# Border traps in Al₂O₃ on n-type InGaAs: logarithmic dispersion and constant loss

## Problem

A model capacitor consists of a metal gate, an Al₂O₃ layer of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, and n-type InGaAs biased into accumulation. The oxide holds border traps, which exchange electrons with the accumulation layer by tunnelling.

- **(a)** Find the small-signal response of one sheet of traps with a single level, and its contribution at the gate.
- **(b)** Solve a ladder of $M$ equally spaced sheets. Show that its mean capacitance is logarithmic in frequency and its mean loss is constant.
- **(c)** Solve the case of a uniform density $N_{bt}$ per volume and energy, and compare it with the ladder.
- **(d)** Evaluate both models, taking six sheets for the ladder.

**Conventions.** The elementary charge is $q>0$, and the depth $x$ runs from the interface into the oxide. Signals vary as $e^{j\omega t}$ with $\omega=2\pi\nu$. Charges, capacitances and conductances are per unit area. An admittance is written $G+j\omega C=j\omega\chi$, so that the complex capacitance is $\chi=C-jG/\omega$. The quantity $G/\omega$ is called the loss.

**Premises.**

1. The accumulation layer stays in equilibrium, with Fermi level $E_F$ and temperature $T$, and acts as a lossless capacitance $C_s$.
2. A trap of energy $E$ is empty or holds one electron, independently of the other traps.
3. An empty trap captures at the rate $r_c=1/\tau_c(x)$, with $\tau_c(x)=\tau_0e^{2\kappa x}$. Here $\kappa$ is the decay constant of the electron wave function in the oxide, and $\tau_0$ is the capture time at the interface. Neither depends on $E$.
4. The emission rate follows from detailed balance, $r_e=r_c\,e^{(E-E_F)/k_BT}$.
5. The traps are dilute: their effect on the gate admittance is kept to first order in their density.

## Solution

### (a) One level

The occupancy $p$ of a trap obeys

$$\dot p=r_c(1-p)-r_ep=(r_c+r_e)(f-p),\qquad f=\frac{r_c}{r_c+r_e}=\frac{1}{1+e^{(E-E_F)/k_BT}} .$$

It relaxes towards the Fermi function $f$ with the time constant

$$\tau=\frac{1}{r_c+r_e}=f\,\tau_0e^{2\kappa x}. \tag{1}$$

A small potential $\delta\phi$ at the trap, measured from the semiconductor bulk, lowers $E-E_F$ by $q\,\delta\phi$. It therefore changes $f$ by $\delta f=f(1-f)\,q\,\delta\phi/k_BT$. The modulation of $r_c+r_e$ multiplies $f-p$, which vanishes in the steady state, and so it drops out in first order. Hence $\delta p=\delta f/(1+j\omega\tau)$.

A sheet of $n$ traps per area gains the charge $-qn\,\delta p=-\chi\,\delta\phi$, where

$$\chi=\frac{c}{1+j\omega\tau},\qquad c=\frac{q^2n\,f(1-f)}{k_BT}. \tag{2}$$

Its capacitance and loss are

$$C=\frac{c}{1+\omega^2\tau^2},\qquad \frac{G}{\omega}=\frac{c\,\omega\tau}{1+\omega^2\tau^2}=\frac{c}{2\cosh(\ln\omega\tau)} .$$

On a $\ln\omega$ axis the capacitance is a step of height $c$ at $\omega\tau=1$. The loss is a peak at the same place, with an area that does not depend on $\tau$:

$$\int_{-\infty}^{\infty}\frac{G}{\omega}\,d\ln\omega=\frac{\pi c}{2}. \tag{3}$$

**Contribution at the gate.** Define the length $\lambda=\varepsilon_{ox}/C_s$. The sheet is in parallel with the capacitance $\varepsilon_{ox}/(x+\lambda)$ between it and the semiconductor bulk. This pair is in series with the remaining oxide, so

$$\chi_{\rm gate}=\left[\frac{t_{ox}-x}{\varepsilon_{ox}}+\frac{1}{\varepsilon_{ox}/(x+\lambda)+\chi}\right]^{-1}
=\frac{\varepsilon_{ox}}{t_{ox}+\lambda}+\left(\frac{\lambda}{t_{ox}+\lambda}\right)^2\left(1+\frac{x}{\lambda}\right)^2\chi+O(\chi^2). \tag{4}$$

Premise 5 is met when $|\chi|\ll\varepsilon_{ox}/(x+\lambda)$, and in first order the contributions of several sheets add. For traps near the interface, $x\ll\lambda$, the weight $(1+x/\lambda)^2$ tends to 1. The sum of their $\chi$ then acts as one element in parallel with $C_s$. Below, "added capacitance" and "loss" refer to this sum.

### (b) A ladder of sheets

Place $M$ sheets at the depths $x_k=(k-\tfrac12)d$, with $k=1,\dots,M$. Each has one level, of steady occupancy $f_*$.

Since $\int f(1-f)\,dE/k_BT=1$, a layer of thickness $d$ with density $N_{bt}$ has the static capacitance $q^2N_{bt}d$. Choose $n$ so that each sheet has this value of $c$, and define

$$b=2\kappa d,\qquad K=\frac{c}{b}=\frac{q^2N_{bt}}{2\kappa},\qquad u=f_*\,\omega\tau_0,\qquad R=e^{Mb}. \tag{5}$$

By (1), $\omega\tau_k=u\,e^{(k-1/2)b}$, and the response of the ladder is

$$\chi_M=c\sum_{k=1}^{M}\frac{1}{1+ju\,e^{(k-1/2)b}} . \tag{6}$$

Equal steps in depth have become equal steps $b$ in $\ln\omega$. Each such period holds one capacitance step $c$ and, by (3), one loss peak of area $\pi c/2$.

**Mean over one period.** Let a bar denote the mean over an interval of $\ln\omega$ of width $b$, centred on the working frequency. In term $k$ the exponent then sweeps from $(k-1)b$ to $kb$. These intervals join without gap or overlap, so the sum becomes one integral:

$$\bar\chi_M=K\int_0^{Mb}\frac{dy}{1+jue^{y}}=K\Big[y-\ln(1+jue^y)\Big]_0^{Mb}=K\ln\frac{R\,(1+ju)}{1+juR}. \tag{7}$$

Its real part and the negative of its imaginary part are

$$\bar C=K\left[\ln\frac1u+\frac12\ln\frac{1+u^2}{1+(uR)^{-2}}\right],\qquad
\overline{G/\omega}=K\left[\frac\pi2-\arctan u-\arctan\frac{1}{uR}\right]. \tag{8}$$

No term has been dropped between (6) and (8). The number of sheets enters through the total depth $Md$ in $R$, so (8) holds for any $M$, down to a single sheet.

In the window $u\ll1\ll uR$, equation (8) reduces to

$$\bar C=K\left[\ln\frac{1}{f_*}+\ln\frac{1}{\omega\tau_0}\right],\qquad \overline{G/\omega}=\frac{\pi K}{2}. \tag{9}$$

The mean capacitance is logarithmic in frequency, and the mean loss is constant. The position of the level sets the additive constant and affects neither the slope nor the loss.

**Centre of the window.** At $u=R^{-1/2}$, the sheets $k$ and $M+1-k$ have reciprocal values $z$ and $1/z$ of $\omega\tau$. Because

$$\frac{1}{1+z^2}+\frac{1}{1+z^{-2}}=1,$$

the capacitance there is $Mc/2=K\ln(1/u)$. At this frequency the ladder obeys the logarithmic law (9) without any averaging.

**Ripple about the mean.** Extend the ladder to all integers $k$. Poisson's summation formula, with the transform $\int_{-\infty}^\infty e^{-jsy}\,dy/\cosh y=\pi/\cosh(\pi s/2)$, gives

$$\left(\frac{G}{\omega}\right)_{\infty}=\frac{\pi K}{2}\left[1+2\sum_{m=1}^{\infty}\frac{\cos\!\big(2\pi m\ln(\omega\tau_1)/b\big)}{\cosh(\pi^2m/b)}\right]. \tag{10}$$

The leading ripple has the relative amplitude $2/\cosh(\pi^2/b)$, which vanishes exponentially as $d\to0$.

Since $1/(2\cosh y)<e^{-|y|}$, the sheets added in the extension are bounded by two geometric series. The loss of the finite ladder therefore lies below (10) by less than

$$\frac{c}{2\sinh(b/2)}\left(u+\frac{1}{uR}\right).$$

### (c) Uniform density

Let $N_{bt}$ be constant through the oxide and at all energies. In (2), replace $n$ by $N_{bt}\,dx\,dE$ and use $f(1-f)\,dE/k_BT=-df$. With $y=2\kappa x$,

$$\chi=K\int_0^{2\kappa t_{ox}}dy\int_0^1\frac{df}{1+jf\,\omega\tau_0e^{y}} . \tag{11}$$

Put $v=\omega\tau_0e^y$. The integral over $f$ is

$$\frac{\ln(1+jv)}{jv}=\frac{\arctan v}{v}-j\,\frac{\ln(1+v^2)}{2v}.$$

The depth integral has $dy=dv/v$ and runs from $v_0=\omega\tau_0$ to $v_1=\omega\tau_0e^{2\kappa t_{ox}}$. Integration by parts gives

$$C=K\,[A(v_0)-A(v_1)],\qquad \frac{G}{\omega}=K\,[B(v_0)-B(v_1)], \tag{12}$$

where

$$A(v)=\frac{\arctan v}{v}+\frac12\ln\!\left(1+\frac{1}{v^2}\right),\qquad B(v)=\frac\pi2-\arctan v+\frac{\ln(1+v^2)}{2v}.$$

As a check, $A'=-v^{-2}\arctan v$ and $B'=-\ln(1+v^2)/(2v^2)$, which are the negatives of the two integrands.

For small $v$,

$$A=1+\ln\frac1v+\frac{v^2}{6}+\dots,\qquad B=\frac\pi2-\frac v2+\dots$$

For large $v$ both functions vanish, as $A\simeq\pi/(2v)$ and $B\simeq(1+\ln v)/v$.

Define the probe depth $x_p$ by $\omega\tau_c(x_p)=1$. Then

$$x_p=\frac{1}{2\kappa}\ln\frac{1}{\omega\tau_0},\qquad v_1=e^{2\kappa(t_{ox}-x_p)} .$$

If $\omega\tau_0\ll1$, and the oxide is deeper than the probe depth so that $v_1\gg1$, equation (12) becomes the general statement:

$$\boxed{\;C=\frac{q^2N_{bt}}{2\kappa}\left[1+\ln\frac{1}{\omega\tau_0}\right],\qquad \frac{G}{\omega}=\frac{\pi q^2N_{bt}}{4\kappa}\;} \tag{13}$$

It rests on premises 1 to 5. It describes an element in parallel with $C_s$ when the responding traps lie at $x\ll\lambda$.

**Comparison with the ladder.** The slope and the loss in (13) are those of (9). To compare the constants, note that (11) is the ladder mean (7), taken with $Md=t_{ox}$ and averaged uniformly over $f_*$ from 0 to 1. The constant $\ln(1/f_*)$ is thus replaced by

$$\int_0^1\ln\frac1f\,df=1 .$$

The 1 in (13) comes from the factor $f$ in the relaxation time (1). A single level reproduces it if

$$f_*=\frac1e,\qquad\text{that is,}\qquad E-E_F=k_BT\ln(e-1).$$

With this choice (9) and (13) are identical. A level at the Fermi energy, $f_*=\tfrac12$, would give $\ln2$ in place of 1.

**Relation between dispersion and loss.** Eliminating $K$ from (13) gives

$$\frac{G}{\omega}=-\frac{\pi}{2}\,\frac{dC}{d\ln\omega},\qquad N_{bt}=\frac{4\kappa}{\pi q^2}\,\frac{G}{\omega}. \tag{14}$$

The slope and the loss measure the same ratio $N_{bt}/\kappa$, and neither contains $\tau_0$. Finding $N_{bt}$ from either requires a value of $\kappa$.

### (d) Numbers

Take $T$ = 300 K and $t_{ox}$ = 5 nm. The following parameters are assumed, so the results are those of the model stack:

- trap density $N_{bt}$ = 10¹⁸ cm⁻³ eV⁻¹;
- decay constant $\kappa$ = 5 nm⁻¹;
- capture time $\tau_0$ = 1 ns;
- relative permittivity of the oxide 9;
- semiconductor capacitance $C_s$ = 1000 nF/cm²;
- six sheets with spacing $d$ = 0.25 nm and $f_*=1/e$.

**General statement.** The scale is $K$ = 1.60 nF/cm². The added capacitance falls by $K\ln10$ = 3.69 nF/cm² per decade of frequency, and the loss is $\pi K/2$ = 2.52 nF/cm². The ratio of the loss to the fall per decade is $\pi/(2\ln10)$ = 0.682, whatever the parameters.

**Ladder.** Here $b$ = 2.5 and $c$ = 4.01 nF/cm². Each sheet holds $n$ = 2.78 × 10⁹ traps per cm², with the level 14.0 meV above $E_F$. The leading ripple of the loss has an amplitude of 7.7 percent.

The centre of the window lies at $\nu$ = 239 kHz. There the six-term sum (6) gives $C/K$ = 7.500, and (13) gives 7.500.

The added capacitance, in units of $K$, is:

| $\nu$ (Hz) | Six sheets (6) | Period mean (8) | Uniform (12) | Limit (13) |
|---|---|---|---|---|
| $10^3$ | 12.86 | 12.97 | 12.98 | 12.98 |
| $10^4$ | 10.55 | 10.67 | 10.68 | 10.68 |
| $10^5$ | 8.27 | 8.37 | 8.37 | 8.37 |
| $10^6$ | 6.01 | 6.07 | 6.07 | 6.07 |
| $10^7$ | 3.77 | 3.77 | 3.77 | 3.77 |
| $10^8$ | 1.54 | 1.49 | 1.52 | 1.46 |

The loss, in units of $K$, is to be compared with the limit $\pi/2$ = 1.571:

| $\nu$ (Hz) | Six sheets (6) | Period mean (8) | Uniform (12) |
|---|---|---|---|
| $10^3$ | 1.422 | 1.439 | 1.571 |
| $10^4$ | 1.573 | 1.558 | 1.571 |
| $10^5$ | 1.639 | 1.569 | 1.570 |
| $10^6$ | 1.679 | 1.568 | 1.568 |
| $10^7$ | 1.676 | 1.548 | 1.539 |
| $10^8$ | 1.496 | 1.344 | 1.275 |

At the four tabulated frequencies from $10^4$ to $10^7$ Hz, the six sheets give the capacitance of (13) within 2 percent. Their loss differs from $\pi K/2$ by less than the ripple amplitude, and its period mean differs by less than 2 percent.

The first and last rows show the two conditions on (13):

- At $10^3$ Hz the probe depth is 1.20 nm, while the ladder represents a layer of depth $Md$ = 1.50 nm. Then $uR$ = 7.56, and the last term of (8) lowers the mean loss by 0.13 in units of $K$. The uniform density extends through the whole oxide and keeps the loss $\pi K/2$ to the figures shown.
- At $10^8$ Hz, $\omega\tau_0$ = 0.628. The condition $\omega\tau_0\ll1$ is not met, and the loss of both models lies below $\pi K/2$.

Over what range of frequency is the loss constant? The figure shows the loss of the six sheets, its period mean and the loss of the uniform density, for $\tau_0$ = 1 ns, $b$ = 2.5 and $f_*=1/e$. The ladder ripples about $\pi K/2$ inside its window and falls away around $uR=1$, where it runs out of deeper sheets, while the uniform density stays flat down to the lowest frequency shown; both lose the plateau as $\omega\tau_0$ approaches 1.

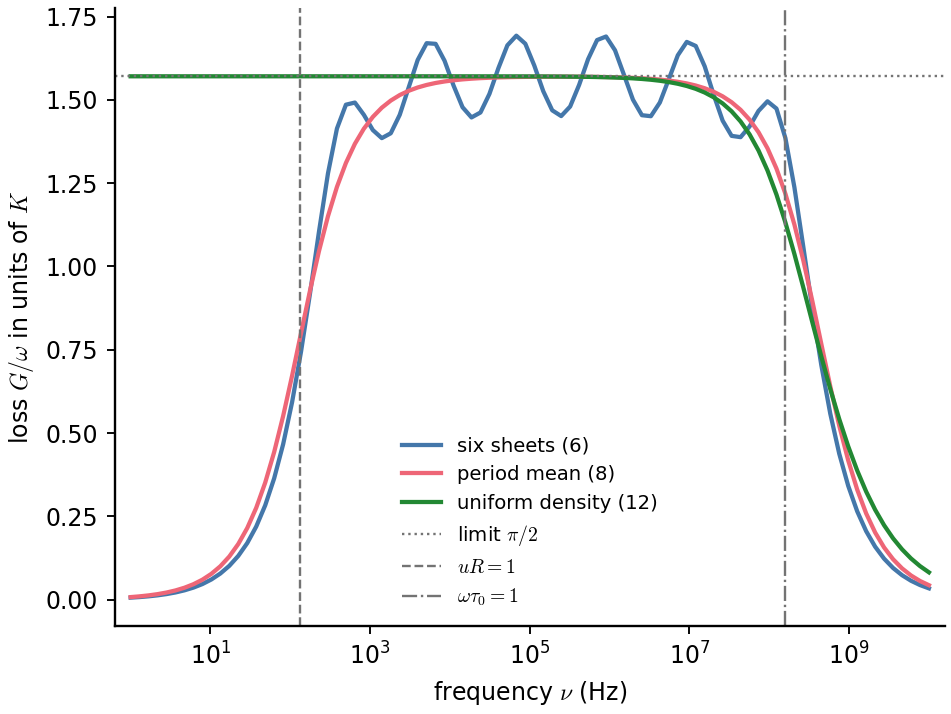

**At the gate.** The largest capacitance in the table is 2.1 percent of $C_s$, in keeping with premise 5. The length $\lambda$ is 7.97 nm, so the common factor in (4) is $[\lambda/(t_{ox}+\lambda)]^2$ = 0.378.

Keeping the weights $(1+x_k/\lambda)^2$ in the six-term sum multiplies the loss at $10^5$ Hz by 1.22. For this stack, the gate loss at that frequency must be divided by both factors to recover the tabulated loss of the ladder, whose period mean gives $N_{bt}$ through (14).